# Appendix: Drain-barrier coefficient from the logarithmic discharge of a gain-cell node

## A.1 Cell and leakage law

An n-channel InGaZnO write transistor with a gate length of 30 nm joins a write bit line to a storage node of capacitance $C$ = 1 fF. Voltages refer to the bit line, which stays at zero during hold. The node, at $V>0$, is the drain and the bit line is the source. The current $I$ counts as positive when it lowers $V$. The elementary charge is $e>0$, and $v_T=k_BT/e$.

The transistor is treated as a model system whose leakage at the hold gate voltage $V_H$ is

$$
I=I_r\exp\!\left(\frac{V_H+gV}{n v_T}\right)\left[1-\exp\!\left(-\frac{V}{v_T}\right)\right].
$$

Here $n$ is the gate ideality factor, $g$ is the drain-barrier coefficient and $I_r$ is a constant current. A rise of $V$ by $dV$ acts on the exponential as a rise of $V_H$ by $g\,dV$ does. The bracket subtracts the flow of electrons from the node back to the bit line.

Four premises are used:

- $V\gg v_T$, so that the bracket is replaced by 1. Section A.7 computes the resulting shift.
- $C$, $n$ and $g$ are constant over the voltages used.
- The write transistor is the sole leakage path of the node.
- The temperature is constant during a run.

With a starting voltage $V_0$ and the abbreviations

$$
a=\frac{n v_T}{g},\qquad I_*=I(V_0),
$$

the leakage becomes $I(V)=I_*\exp[(V-V_0)/a]$. The voltage $a$ is the fall of the node that lowers the leakage by a factor $\exp(1)$.

## A.2 Discharge law

Charge conservation on the node reads $C\,dV/dt=-I(V)$. Separation of variables, with $V=V_0$ at $t=0$, gives

$$
\frac{I_*t}{C}=\int_{V}^{V_0}\exp\!\left(\frac{V_0-V'}{a}\right)dV'
=a\left[\exp\!\left(\frac{V_0-V}{a}\right)-1\right].
$$

Solving for $V$ yields

$$
V(t)=V_0-\frac{n v_T}{g}\ln\!\left(1+\frac{t}{t_0}\right),\qquad
t_0=\frac{C\,n v_T}{g\,I(V_0)}=\frac{Ca}{I_*}.
$$

For $t\ll t_0$ the logarithm is $t/t_0$ to first order, and the node falls linearly at the rate $I_*/C$. For $t\gg t_0$ each further decade of time costs the voltage $a\ln 10$.

The law also shows what a discharge curve can reveal. At one hold voltage, $n$ and $g$ enter through the ratio $n/g$ and through $I_*$, which is itself unknown. One curve therefore fixes $a$ and $t_0$ but doesn't separate $n$ from $g$. A second run with $V_H$ raised by $\Delta$ does separate them: it multiplies the leakage at every $V$ by $\exp[\Delta/(n v_T)]$ and leaves $a$ unchanged. Likewise, $I_*$ and $C$ enter the curve as the quotient $I_*/C$, so $C$ has to be known if $I_*$ is wanted.

## A.3 Data and problem

A comparator that draws no charge from the node marks its passage through the equally spaced levels $V_k=V_0-k\delta$, with $V_0$ = 0.9 V and $\delta$ = 0.2 V. The lowest level, $V_3$, is at 0.3 V. The clock starts when the node passes $V_0$, so voltage steps coupled onto the node before that moment don't enter. The duration of the fall from $V_{k-1}$ to $V_k$ is $D_k$.

Run A uses a fixed hold voltage. Run B uses a hold voltage higher by $\Delta$ = 50 mV, and its first duration is $D_1'$. Both runs are at $T$ = 300 K. The following durations were made for this exercise. Each stands for a mean over $M$ = 100 repeated discharges and is rounded as a reading would be.

| Run | Interval | Mean duration (s) |
|---|---|---|
| A | $D_1$, from $V_0$ to $V_1$ | 111.2 |
| A | $D_2$, from $V_1$ to $V_2$ | 209.9 |
| A | $D_3$, from $V_2$ to $V_3$ | 394.1 |
| B | $D_1'$, from $V_0$ to $V_1$ | 26.57 |

The standard uncertainties stated with the data are $u_V$ = 0.5 mV for each comparator level, $u_\Delta$ = 0.5 mV for the difference of the hold voltages, $u_T$ = 1 K for the temperature and 5 % for the capacitance. The errors of the levels are independent of one another and stay the same through all repeats and both runs.

**Problem.** Infer $n$, $g$ and the leakage $I_*$ of run A at $V_0$, with their standard uncertainties. Use $D_1$, $D_2$ and $D_1'$ for the inference, and keep $D_3$ as a test of the leakage law.

## A.4 Inversion

The integral of Section A.2, taken between neighbouring levels, gives

$$
D_k=\frac{Ca}{I_*}\,(r-1)\,r^{\,k-1},\qquad r=\exp\!\left(\frac{\delta}{a}\right).
$$

The durations form a geometric sequence, and its ratio holds the barrier coefficient. From $r=D_2/D_1$ follows

$$
a=\frac{\delta}{\ln(D_2/D_1)}.
$$

In run B the leakage is larger by $\exp[\Delta/(n v_T)]$, so $D_1/D_1'$ equals this factor. With $\Lambda=\ln(D_1/D_1')$,

$$
n=\frac{\Delta}{v_T\Lambda},\qquad
g=\frac{n v_T}{a}=\frac{\Delta}{\delta}\,\frac{\ln(D_2/D_1)}{\ln(D_1/D_1')}.
$$

Temperature and capacitance have dropped out of $g$, which rests on a ratio of voltages and two ratios of times. The leakage follows from $D_1$:

$$
I_*=\frac{Ca(r-1)}{D_1}=\frac{C\delta\,(r-1)}{D_1\ln r}.
$$

The data give $r$ = 1.888 and $\Lambda$ = 1.432. Hence $a$ = 314.8 mV. With $v_T$ = 25.85 mV the parameters are

- $n$ = 1.351,
- $g$ = 0.1109,
- $I_*$ = 2.51 × 10⁻¹⁸ A, or 15.7 electrons per second.

The time constant of run A is $t_0=D_1/(r-1)$ = 125 s.

## A.5 Statistics of the durations

Electrons cross from the bit line to the node one at a time, and each lowers $V$ by $e/C$. The crossings are taken as independent random events with the rate $I(V)/e$. After $j$ crossings from $V_0$, the waiting time to the next one is exponentially distributed. Its mean is

$$
\tau_j=\frac{e}{I_*}\exp(jx),\qquad x=\frac{e}{Ca},
$$

and its variance is $\tau_j^2$. Let the spacing $\delta$ comprise a whole number $N=C\delta/e$ of steps. The stated capacitance gives $N$ = 1248.3, and the shift of $C$ that makes $N$ whole is smaller than the uncertainty of $C$. Since $\exp(Nx)=r$, the geometric sums over $j=0,\dots,N-1$ are

$$
\langle D_1\rangle=\frac{e}{I_*}\,\frac{r-1}{\exp(x)-1},\qquad
\operatorname{Var}D_1=\frac{e^2}{I_*^2}\,\frac{r^2-1}{\exp(2x)-1}.
$$

The relative variance of a single duration is therefore

$$
\frac{\operatorname{Var}D_1}{\langle D_1\rangle^2}
=\frac{r+1}{r-1}\,\frac{\exp(x)-1}{\exp(x)+1}
=\tanh\!\left(\frac{e}{2Ca}\right)\coth\!\left(\frac{\delta}{2a}\right).
$$

In the next interval all waiting times are longer by the factor $r$, which multiplies mean and standard deviation alike. In run B all waiting times are shorter by a common factor. Every duration thus has the same relative standard deviation, 2.88 % for a single discharge. The mean of $M$ discharges has the relative standard error

$$
s=\sqrt{\frac{1}{M}\tanh\!\left(\frac{e}{2Ca}\right)\coth\!\left(\frac{\delta}{2a}\right)},
$$

which is 0.288 %. Rounding in steps of 0.1 s in run A and 0.01 s in run B, with errors spread evenly over one step, has a standard deviation of the step divided by $\sqrt{12}$. For each duration this is less than a tenth of the counting error, so it adds less than a hundredth to the variance and is left out.

The discrete steps leave the ratios $D_2/D_1$ and $D_1/D_1'$ unchanged, and with them $n$ and $g$. The formula for $I_*$ in Section A.4 overestimates the leakage by the factor $[\exp(x)-1]/x$, an excess of 0.025 %.

## A.6 How the errors carry through

**Errors of the durations.** Let $d_1$, $d_2$ and $d_1'$ be the relative errors of $D_1$, $D_2$ and $D_1'$. To first order $\ln r$ changes by $d_2-d_1$ and $\Lambda$ by $d_1-d_1'$. Differentiating the formulas of Section A.4 gives

$$
\frac{dn}{n}=\frac{d\Delta}{\Delta}-\frac{dT}{T}-\frac{d_1-d_1'}{\Lambda},
$$

$$
\frac{dg}{g}=\frac{d\Delta}{\Delta}+\frac{d_2-d_1}{\ln r}-\frac{d_1-d_1'}{\Lambda},
$$

$$
\frac{dI_*}{I_*}=\frac{dC}{C}-d_1+\eta\,(d_2-d_1),\qquad
\eta=\frac{r}{r-1}-\frac{1}{\ln r}.
$$

The error $d_1$ enters $g$ twice with the same sign, through $r$ and through $\Lambda$. The two contributions have to be added before squaring. As the three durations are independent, counting contributes

$$
\left(\frac{u_g}{g}\right)^2_{\rm count}
=s^2\left[\left(\frac{1}{\ln r}+\frac{1}{\Lambda}\right)^2+\frac{1}{\ln^2 r}+\frac{1}{\Lambda^2}\right].
$$

The corresponding terms are $2s^2/\Lambda^2$ for $n$ and $s^2[(1+\eta)^2+\eta^2]$ for $I_*$.

**Errors of the levels.** Let the comparator respond at $V_k+\varepsilon_k$ instead of $V_k$. A higher upper level lengthens an interval, and a higher lower level shortens it. Differentiating the discharge integral with respect to its limits gives

$$
d_k=\frac{\varepsilon_{k-1}-r\,\varepsilon_k}{a(r-1)}.
$$

Runs A and B share the levels $V_0$ and $V_1$, so these errors give $d_1=d_1'$ and cancel in $\Lambda$ and $n$. With $a\ln r=\delta$, the effect on $g$ is

$$
\left(\frac{dg}{g}\right)_{\rm level}
=\frac{-\varepsilon_0+(1+r)\,\varepsilon_1-r\,\varepsilon_2}{\delta\,(r-1)}.
$$

The coefficients sum to zero, so an offset common to all levels has no first-order effect on $g$. Independent errors of size $u_V$ give

$$
\left(\frac{u_g}{g}\right)_{\rm level}=\frac{u_V}{\delta}\,\frac{\sqrt{2(1+r+r^2)}}{r-1}.
$$

For the leakage,

$$
\left(\frac{dI_*}{I_*}\right)_{\rm level}
=\frac{-(1+\eta)\,\varepsilon_0+(r+\eta+r\eta)\,\varepsilon_1-r\eta\,\varepsilon_2}{a(r-1)}.
$$

Here the coefficients in the numerator sum to $r-1$. A common offset $\varepsilon$ changes $I_*$ by the fraction $\varepsilon/a$, as it must, because the inferred current then belongs to the node voltage $V_0+\varepsilon$.

**Choice of the spacing.** The derivative

$$
\frac{d}{dr}\,\frac{1+r+r^2}{(r-1)^2}=-\frac{3(r+1)}{(r-1)^3}
$$

is negative for $r>1$. At fixed $a$, a wider spacing $\delta$ therefore reduces the level term of $g$ through both of its factors. It also reduces the counting term at fixed $\Lambda$ and $M$, because $s$ and $1/\ln r$ both fall. The premise $V\gg v_T$ at the lowest level limits the spacing. For $\delta\ll a$ the level term grows as $\sqrt6\,u_V a/\delta^2$: durations that are nearly equal carry little information on $g$.

**Budget.** The relative contributions, in percent, are as follows. Independent contributions add in squares.

| Source | $n$ | $g$ | $I_*$ |
|---|---|---|---|
| Counting | 0.28 | 0.82 | 0.47 |
| Comparator levels | 0 | 1.0 | 0.71 |
| Hold-voltage difference | 1.0 | 1.0 | 0 |
| Temperature | 0.33 | 0 | 0 |
| Capacitance | 0 | 0 | 5 |
| Total | 1.1 | 1.6 | 5.1 |

The capacitance contributes more to the uncertainty of $I_*$ than counting and levels together.

## A.7 Tests of the leakage law

**Third interval.** A geometric sequence requires $D_3=D_2^2/D_1$, which is 396.2 s, against the reading of 394.1 s. The logarithmic residual

$$
\rho=\ln\frac{D_1D_3}{D_2^2}
$$

is zero under the model and equals −0.53 % for the data. Its error is $d_1+d_3-2d_2$. Inserting the counting and level errors gives

$$
u_\rho^2=6s^2+\frac{u_V^2}{a^2(r-1)^2}\left[1+(2+r)^2+(1+2r)^2+r^2\right],
$$

so that $u_\rho$ = 1.4 %. The residual is smaller in magnitude than its standard uncertainty, and the third interval is consistent with the exponential leakage law.

A leakage that stayed at $I_*$ would take the node from $V_0$ to $V_3$ in $3C\delta/I_*$ = 239 s. The three durations add up to 715.2 s. In the model the ratio of the two times is $(r^3-1)/(3\ln r)$, which exceeds 1 for every $r>1$ because the leakage falls with the node voltage.

**Backward flow.** Restoring the bracket of Section A.1 multiplies the integrand of the discharge time by $1/[1-\exp(-V/v_T)]$. The time from $V_0$ to $V_3$ then grows by a fraction that lies between zero and

$$
\frac{1}{\exp(V_3/v_T)-1},
$$

the value of the relative correction at the lowest level. This bound is 9.1 × 10⁻⁶, and numerical integration gives 8.1 × 10⁻⁷. The bound is less than a hundredth of $s$, so replacing the bracket by 1 is justified for these data.

## A.8 Result

The inferred parameters, with standard uncertainties, are

- $n$ = 1.351 ± 0.015,
- $g$ = 0.1109 ± 0.0018,
- $I_*$ = 2.51 × 10⁻¹⁸ A with a relative uncertainty of 5.1 %.

Inserted into the discharge law, they describe run A by $a$ = 315 mV and $t_0$ = 125 s. For run B, $a$ is the same and $t_0$ is shorter by the factor $D_1/D_1'$, which gives 29.9 s.

The discharge curves of the two runs keep a constant separation on the logarithmic time axis, and the reading of run A at 0.3 V, which was not used in the inference, lies close to its curve. A leakage held at $I_*$ would bring the node down sooner, and the gap widens towards low $V$. Plotted is the time the node takes to fall from $V_0$ = 0.9 V to $V$, with the inferred parameters, $C$ = 1 fF, $T$ = 300 K and hold voltages that differ by 50 mV; the points are the summed durations.

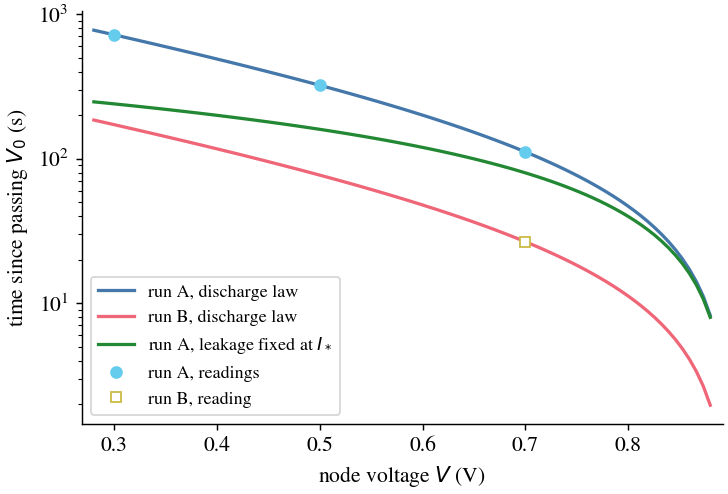

